Concavity of the ground-state energy: polarisability, gap and transition dipole of a model Li atom from its level shifts

PROBLEM

A lithium atom, with its nucleus fixed at the origin, lies in a uniform static electric field whose z component is F. With e > 0 the elementary charge and H₀ the non-relativistic Hamiltonian of the free atom,

H(F) = H₀ − F D,  D = −e(z₁ + z₂ + z₃).  (1)

In the full space of states H(F) has no lowest level for F ≠ 0, because carrying one electron far enough against the field lowers the energy without bound. We therefore take H(F) within a finite-dimensional space of antisymmetric three-electron functions with orbital and spin projections M_L = 0 and M_S = 1/2. This basis space does not depend on F and is mapped onto itself by inversion. Its lowest level E(F) is taken to be non-degenerate at F = 0. Define the lowering w(F) = E(0) − E(F), the dipole moment μ(F) = ⟨D⟩ of the lowest state, and the polarisability α = dμ/dF at F = 0.

The following lowerings are made for the exercise and rounded as the output of a finite-field calculation would be. Their errors are independent, with zero mean and standard deviation σ = 0.02 meV. The fields are Fₖ = k f with f = 1 V/nm and carry no random error.

k = 1:  F = 1 V/nm,  w = 8.29 meV
k = 2:  F = 2 V/nm,  w = 32.66 meV
k = 3:  F = 3 V/nm,  w = 72.02 meV
k = 4:  F = 4 V/nm,  w = 124.58 meV

From part 4 on, assume a two-state model. The even state |2s⟩ stands for the configuration 1s²2s and has energy zero. The odd state |2p⟩ stands for 1s²2p with M_L = 0 and has energy Δ > 0. The phases are chosen so that d = ⟨2s|D|2p⟩ is real and positive. Then

H(F) = Δ |2p⟩⟨2p| − dF (|2s⟩⟨2p| + |2p⟩⟨2s|).  (2)

The gap Δ and the transition dipole d are unknown. All values inferred below belong to this model and these data. Polarisabilities are quoted in the atomic unit 4πε₀a₀³ (a.u.), where a₀ is the Bohr radius.

1. Prove that the lowest level of a Hamiltonian linear in a parameter is concave in that parameter, and find its second derivative.
2. Deduce the sign of α for the atom described by (1).
3. Without using (2), test the data for concavity and bracket μ(F₃).
4. Infer Δ, d and α from the points k = 2 and k = 4. Which pairs of data admit a solution?
5. Derive how the errors of two data points carry into α and Δ.
6. Refine the result with all four points and give its uncertainties.
7. Show within the model that concavity can be lost if a premise of part 1 is dropped.

SOLUTION

1. The curvature theorem

Let H(λ) = H₀ + λV, with H₀ and V Hermitian and λ real. Let K be a set of normalised states that does not depend on λ. For each ψ in K the expectation value of H is a straight line in λ:

R_ψ(λ) = ⟨ψ|H₀|ψ⟩ + λ⟨ψ|V|ψ⟩.

Define E(λ) as the minimum of R_ψ(λ) over K, and suppose that the minimum is attained for each λ considered.

Take λ = tλ₁ + (1 − t)λ₂ with 0 ≤ t ≤ 1, and let ψ be a minimising state at λ. Linearity gives E(λ) = t R_ψ(λ₁) + (1 − t) R_ψ(λ₂). The same ψ is an admissible trial state at λ₁ and at λ₂, so R_ψ(λ₁) ≥ E(λ₁) and R_ψ(λ₂) ≥ E(λ₂). Hence

E(tλ₁ + (1 − t)λ₂) ≥ t E(λ₁) + (1 − t) E(λ₂).  (3)

This is concavity. Using the minimising state of λ₁ as a trial state at λ₂ gives a second inequality,

E(λ₂) ≤ E(λ₁) + (λ₂ − λ₁)⟨V⟩₁,  (4)

where ⟨V⟩₁ is the expectation value in that state. As a function of λ₂, the right side is a line that meets the graph of E at λ₁ and lies nowhere below it. Where E is differentiable the line is therefore the tangent, and E′ = ⟨V⟩. This is the Hellmann-Feynman theorem. If E is differentiable at zero, (4) becomes

E(λ) ≤ E(0) + λE′(0).  (5)

Adding (4) to the same inequality with the indices exchanged gives

(λ₂ − λ₁)(⟨V⟩₂ − ⟨V⟩₁) ≤ 0,  (6)

so ⟨V⟩ does not increase with λ.

The proof did not require K to be a linear space. It covers three cases:

(i) K consists of all normalised states of the space. By the Rayleigh-Ritz principle E is the ground level.

(ii) K consists of the normalised states of a symmetry subspace that both H₀ and V leave invariant. Then E is the lowest level of that symmetry.

(iii) K is a variational family with linear or nonlinear parameters. Then E is the optimised variational energy. The optimal parameters may change with λ, provided the family itself stays fixed and the global minimum is taken.

For the second derivative take case (i) or (ii) in a finite-dimensional space. Let |n⟩ be orthonormal eigenstates of H(λ) with energies Eₙ, and let the lowest, ψ = |0⟩ with E₀ = E, be non-degenerate. Choose its phase so that ⟨ψ|ψ′⟩ = 0. Differentiating (H − E)ψ = 0 gives

(H − E)ψ′ = −(V − E′)ψ.

Projection on |n⟩ with n ≠ 0 yields ⟨n|ψ′⟩ = −Vₙ₀/(Eₙ − E₀), where Vₙ₀ = ⟨n|V|0⟩. Differentiating E′ = ⟨ψ|V|ψ⟩ then gives

E″ = 2 Re⟨ψ|V|ψ′⟩ = −2 Σ |Vₙ₀|²/(Eₙ − E₀) ≤ 0,  (7)

with the sum over n ≠ 0. Every denominator is positive because |0⟩ is the lowest state of the space.

2. The sign of the polarisability

Put λ = F and V = −D. The operators L_z and S_z commute with both H₀ and D, so M_L and M_S are admissible symmetry labels. The basis space is fixed, and part 1 applies with μ = −E′ = w′.

Inversion leaves H₀ unchanged and reverses D. It turns H(F) into H(−F), so w is an even function. The non-degenerate lowest state at F = 0 has a definite parity, and hence μ(0) = 0. Inequality (5) now gives w(F) ≥ 0 at every field, and (6) shows that μ does not decrease with F. Equation (7), with the states and energies of zero field, gives

α = −E″(0) = 2 Σ |Dₙ₀|²/(Eₙ − E₀) ≥ 0.  (8)

Since D₀₀ = 0, the sum of the numerators |Dₙ₀|² is the squared norm of the projection of D|0⟩ on the basis space. The polarisability is thus strictly positive as soon as that space contains one function that is not orthogonal to D|0⟩.

3. What the data show without the two-state model

Concavity of E means convexity of w. With t = 1/2, inequality (3) requires the second differences

cₖ = wₖ₊₁ − 2wₖ + wₖ₋₁

to be non-negative. Here w₀ = 0 by definition and w₋₁ = w₁ by evenness, so c₀ = 2w₁. The variance of a linear combination of independent data is σ² times the sum of the squared coefficients. The standard deviations are therefore 2σ for c₀, √5 σ for c₁, and √6 σ for c₂ and c₃:

c₀ = (16.58 ± 0.04) meV
c₁ = (16.08 ± 0.04) meV
c₂ = (14.99 ± 0.05) meV
c₃ = (13.20 ± 0.05) meV

Each is positive by more than a hundred standard deviations, so the data pass the test. A pure parabola w = αF²/2 would give four equal values. The observed decrease is information beyond α, and it is what allows a second parameter to be inferred.

In terms of w, inequality (4) reads w(F₀ + x) ≥ w(F₀) + x μ(F₀) for any field F₀ and any increment x. Taking the field Fₖ and x = ±f gives

(wₖ − wₖ₋₁)/f ≤ μ(Fₖ) ≤ (wₖ₊₁ − wₖ)/f.  (9)

For k = 3 the dipole moment lies between 1.891 and 2.525 debye. Each bound has the standard deviation √2 σ/f = 0.001 debye.

4. Inversion from two points

The eigenvalues of (2) obey E(E − Δ) = d²F². The lower one is zero at F = 0, so E = −w and

w(w + Δ) = d²F².  (10)

With Ω = √(Δ² + 4d²F²), the separation of the two levels, it follows that

w = (Ω − Δ)/2,  μ = 2d²F/Ω,  w″ = 2d²Δ²/Ω³.  (11)

This agrees with (7). The eigenstates are cos θ |2s⟩ + sin θ |2p⟩ and −sin θ |2s⟩ + cos θ |2p⟩, with tan 2θ = 2dF/Δ. The matrix element of D between them is d cos 2θ = dΔ/Ω, and twice its square divided by Ω is the w″ of (11). At zero field α = 2d²/Δ, so (10) can also be written as

w(w + Δ) = αΔF²/2.  (12)

The simple estimate 2w/F² therefore equals α/(1 + w/Δ) and lies below α. It is 161.1 a.u. at k = 1 and 151.3 a.u. at k = 4.

Equation (10) is linear in the unknowns Δ and d². Write it for two points i and j with 0 < Fᵢ < Fⱼ and positive lowerings. Eliminating one unknown at a time gives

Δ = N/Q,  d² = wᵢwⱼ(wⱼ − wᵢ)/Q,  α = 2wᵢwⱼ(wⱼ − wᵢ)/N,  (13)

where

N = wⱼ²Fᵢ² − wᵢ²Fⱼ²,  Q = wᵢFⱼ² − wⱼFᵢ².

A solution is admissible if Δ and d² are finite and positive. If Q were negative, wⱼ would exceed wᵢ and d² would be negative. If Q were zero, the two equations would be inconsistent. So Q must be positive, and Δ > 0 then requires N > 0. Together these conditions are

Fⱼ/Fᵢ < wⱼ/wᵢ < (Fⱼ/Fᵢ)².  (14)

Conversely, (14) makes N, Q and wⱼ − wᵢ positive, so it is sufficient and the solution is unique.

The left inequality is the strict form of (3) for the fields 0, Fᵢ and Fⱼ. It is the curvature theorem, and by (13) it makes the inferred α positive. The right inequality is a property of the two-state model: by (12), its ratio 2w/F² = α/(1 + w/Δ) decreases as w grows.

For i = 2 and j = 4 the ratio of lowerings has to lie between 2 and 4. It is 3.814, and (13) gives

Δ = 1.857 eV,  d = 2.347 e a₀,  α = 161.48 a.u.

5. Propagation of the errors

We work to first order in the errors and use the relative changes a = δα/α and b = δΔ/Δ. Since d² = αΔ/2, the relative change of d is (a + b)/2. Varying (12) at fixed F gives

(2w + Δ) δw + wΔ b = w(w + Δ)(a + b).

The terms wΔ b cancel, which leaves

δw = p a + q b,  p = w(w + Δ)/(2w + Δ),  q = w²/(2w + Δ).  (15)

For w much smaller than Δ, the sensitivity p to the polarisability tends to w, and the sensitivity q to the gap tends to w²/Δ. The gap thus enters the data one order higher in w/Δ.

For two points put gₖ = (2wₖ + Δ) δwₖ/wₖ. Then (15) becomes (wₖ + Δ)a + wₖb = gₖ for k = i and k = j. The determinant of this system is Δ(wⱼ − wᵢ), and its solution is

a = (wⱼgᵢ − wᵢgⱼ)/[Δ(wⱼ − wᵢ)],
b = [(wᵢ + Δ)gⱼ − (wⱼ + Δ)gᵢ]/[Δ(wⱼ − wᵢ)].  (16)

For the pair of part 4, with the errors δw expressed in meV, the coefficients are

a = 0.0430 δw₂ − 0.00323 δw₄,
b = −0.683 δw₂ + 0.187 δw₄.

The error at the lower field has the larger weight in both, and it moves α and Δ in opposite directions. Adding the independent contributions in quadrature gives relative standard deviations of 0.086 % for α and 1.4 % for Δ.

To see how these depend on the choice of fields, take Fⱼ = 2Fᵢ and let wᵢ/Δ tend to zero, so that wⱼ/wᵢ tends to 4. The leading terms of (16) are

a = (16 δwᵢ − δwⱼ)/(12wᵢ),  b = Δ(δwⱼ − 4 δwᵢ)/(12wᵢ²).

The standard deviations are then

σ_α/α = √(16² + 1) σ/(12wᵢ),  σ_Δ/Δ = √(4² + 1) Δσ/(12wᵢ²).  (17)

In this limit wᵢ is proportional to Fᵢ². At fixed σ, halving both fields multiplies the relative error of α by 4 and that of Δ by 16. For the weaker pair i = 1, j = 2, the full formula (16) with the same Δ gives 0.33 % for α and 19 % for Δ.

6. All four points

The errors are independent and have equal variance, so we minimise χ² = Σ (wₖ − ŵₖ)²/σ². Here ŵₖ is the lowering of the model at Fₖ, and the sums run over the four points. Start from the values of part 4. Form the residuals rₖ = wₖ − ŵₖ, and evaluate pₖ and qₖ from (15) with w = ŵₖ. For small changes a of ln α and b of ln Δ,

χ² = Σ (rₖ − pₖa − qₖb)²/σ².

Define S_pp = Σ pₖ², S_pq = Σ pₖqₖ, S_qq = Σ qₖ² and G = S_pp S_qq − S_pq². The ratio qₖ/pₖ = ŵₖ/(ŵₖ + Δ) differs from point to point, so G > 0 by the Cauchy-Schwarz inequality. Setting both derivatives of χ² to zero gives

a = Σ (S_qq pₖ − S_pq qₖ) rₖ/G,
b = Σ (S_pp qₖ − S_pq pₖ) rₖ/G.  (18)

At the starting values r₂ and r₄ vanish by construction, while r₁ = 0.018 meV and r₃ = 0.033 meV. Equation (18) gives a = 0.075 % and b = −1.15 %. We multiply α by exp(a) and Δ by exp(b) and recompute the model:

k = 1:  ŵ = 8.277 meV,  r = 0.013 meV
k = 2:  ŵ = 32.678 meV,  r = -0.018 meV
k = 3:  ŵ = 72.009 meV,  r = 0.011 meV
k = 4:  ŵ = 124.582 meV,  r = -0.002 meV

The sums at the new values are S_pp = 19635 meV², S_pq = 1072.1 meV² and S_qq = 62.596 meV². A second step changes each parameter by less than a tenth of the standard deviation found below, so we stop here.

Equation (18) is linear in the data, and replacing rₖ by δwₖ gives the errors of the parameters. For the variance of a we need

Σ (S_qq pₖ − S_pq qₖ)² = S_qq² S_pp − S_qq S_pq² = S_qq G.

The corresponding sum for b is S_pp G, and the mixed sum is −S_pq G. Therefore

var a = σ² S_qq/G,  var b = σ² S_pp/G,  cov(a, b) = −σ² S_pq/G.  (19)

For the transition dipole the covariance has to be kept:

σ_d/d = (1/2) √[var a + 2 cov(a, b) + var b].  (20)

The result, with one standard deviation, is

α = (161.60 ± 0.09) a.u.,
Δ = (1.836 ± 0.018) eV,
d = (2.335 ± 0.011) e a₀.

The relative standard deviations are 0.056 %, 0.99 % and 0.47 %. The correlation coefficient of α and Δ is −S_pq/√(S_pp S_qq) = -0.967. It is negative because all pₖ and qₖ are positive: a larger α can be partly offset by a smaller Δ. The combination 2d²/Δ is determined more sharply than either d or Δ.

The fit has χ² = 1.5. This is below the expectation value 2 for four data and two parameters, so the data give no ground for rejecting the model. Equation (11) with the fitted parameters gives μ(F₃) = 2.222 debye, inside the bracket (9).

Errors common to all points are not contained in (19), and they carry through as follows. An error in the reference energy E(0) adds the same amount to all four lowerings. Inserting δwₖ = σ for every k in (18) shifts α by 0.070 % and Δ by −0.85 %. If instead the true fields are 1 + η times the stated ones, (10) is still satisfied with the same Δ and with d divided by 1 + η. The true α is then the inferred one divided by (1 + η)². Such a scale error leaves χ² unchanged and cannot be detected from the fit.

7. Dropping a premise

First drop the premise that the level is the lowest of a symmetry shared by H₀ and V. The trace of (2) is Δ, so the upper level is E₊ = Δ + w. By (11) it is strictly convex, and its polarisability is −α = −161.6 a.u. At F = 0 it is the lowest odd level of the model. This does not contradict case (ii), because D does not leave the odd subspace invariant. In the sum (7) written for this state, the one term has the negative denominator −Ω.

Next drop the premise that the family is independent of λ. Take as the sole trial state at each field the normalised first-order function

ψ = (|2s⟩ + x|2p⟩)/√(1 + x²),  x = dF/Δ.

Its energy is

R = (Δx² − 2dFx)/(1 + x²) = −Δx²/(1 + x²),

and differentiating twice with respect to F gives

R″ = −α (1 − 3x²)/(1 + x²)³.  (21)

By the Rayleigh-Ritz principle R is an upper bound to E at every field, and at F = 0 it has the same curvature −α. Nevertheless R is convex for x² > 1/3, that is, for fields stronger than Δ/(√3 d) = 8.6 V/nm with the fitted parameters. The proof of (3) does not apply, since the state used at one field is not in the family at another. If x is instead a free parameter that ranges over all real numbers, the family is the same at every field. Its minimum, at x = tan θ, is the concave function E = −w of (11).

Compared with the lowest level E = −w, the energy R of the first-order function lies higher and the parabola −αF²/2 lies lower, as the figure shows for the fitted values Δ = 1.836 eV and d = 2.335 e a₀. The three curves have the same curvature at F = 0 and stay close together over the range of the four data points. At stronger fields E remains concave, whereas R turns convex beyond the marked field of 8.6 V/nm.

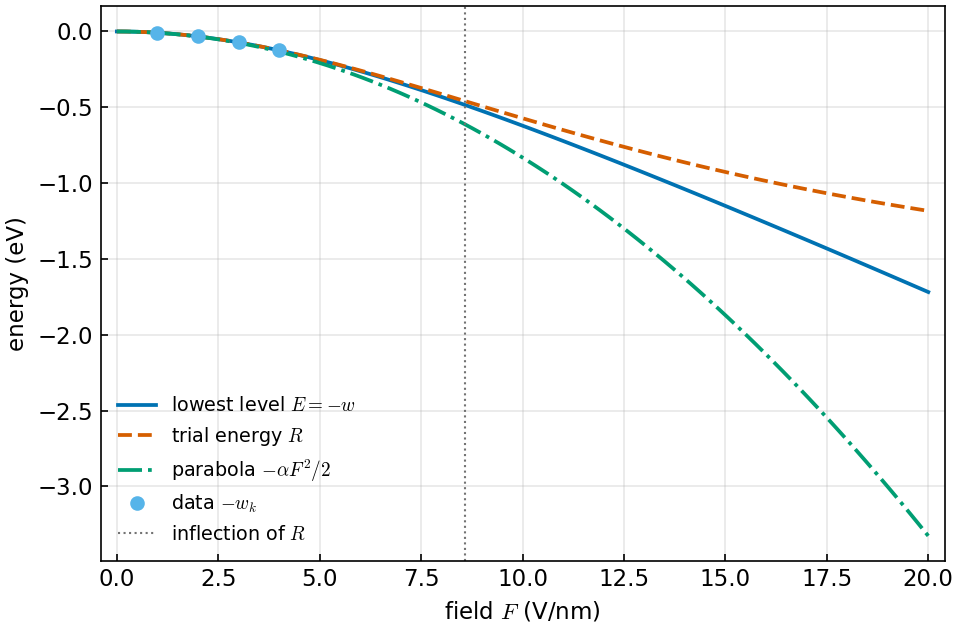

